# Which wave drops out of the Ewald sum?

Identical point charges of +2 sit on an fcc lattice in a uniform neutralising background. In the reciprocal part of their Ewald energy, a wave of wavevector $G$ enters with weight

$$\frac{e^{-G^2/4\eta^2}}{G^2}\,|S|^2,\qquad S=\sum_j q_j e^{iGx_j},$$

where $q_j$ and $x_j$ are the charges and $x$ positions in one cubic cell, and $\eta$ sets the real/reciprocal split. One of the two waves below contributes exactly nothing. Identify it from the black dots.

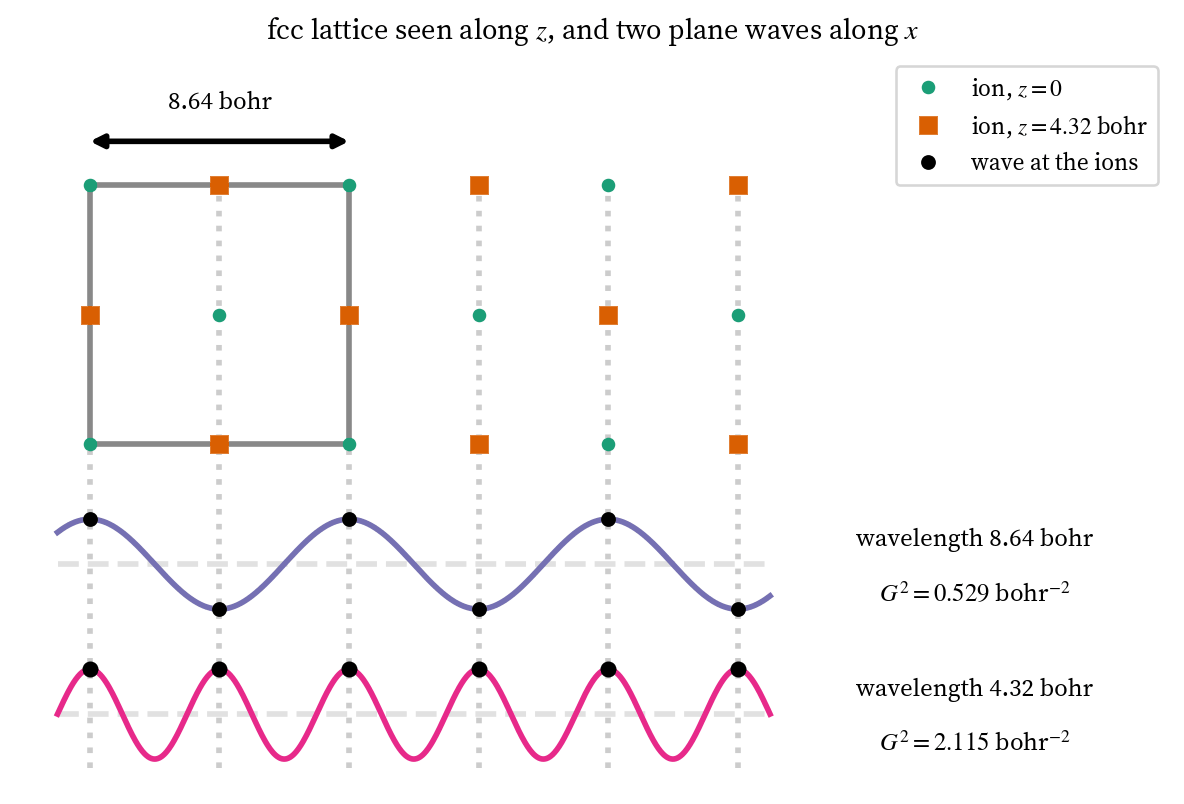

**Answer:** the blue one.

**Reasoning:** Each dotted line marks a plane of ions seen edge-on. Follow the black dots from one line to the next: on the magenta wave they all add in phase, while on the blue wave they change sign. Neighbouring planes hold equally many ions, so the blue sum cancels in pairs and $S=0$.

The prefactor cannot rescue it. At $\eta=0.423$ bohr$^{-1}$ it favours the blue wave by

$$\frac{2.115}{0.529}\,e^{(2.115-0.529)/(4\times0.423^2)}\approx 37,$$

but 37 times zero is still zero, and so for any $\eta$.

Sliding every second plane rigidly along $y$ or $z$ preserves the cancellation. Shifting those planes slightly along $x$, or changing their charge, brings the blue wave back.

Timing: the calculation behind this took 0.03 s on one thread of Intel Xeon at 2.6 GHz. The host was shared, so the time is rough.
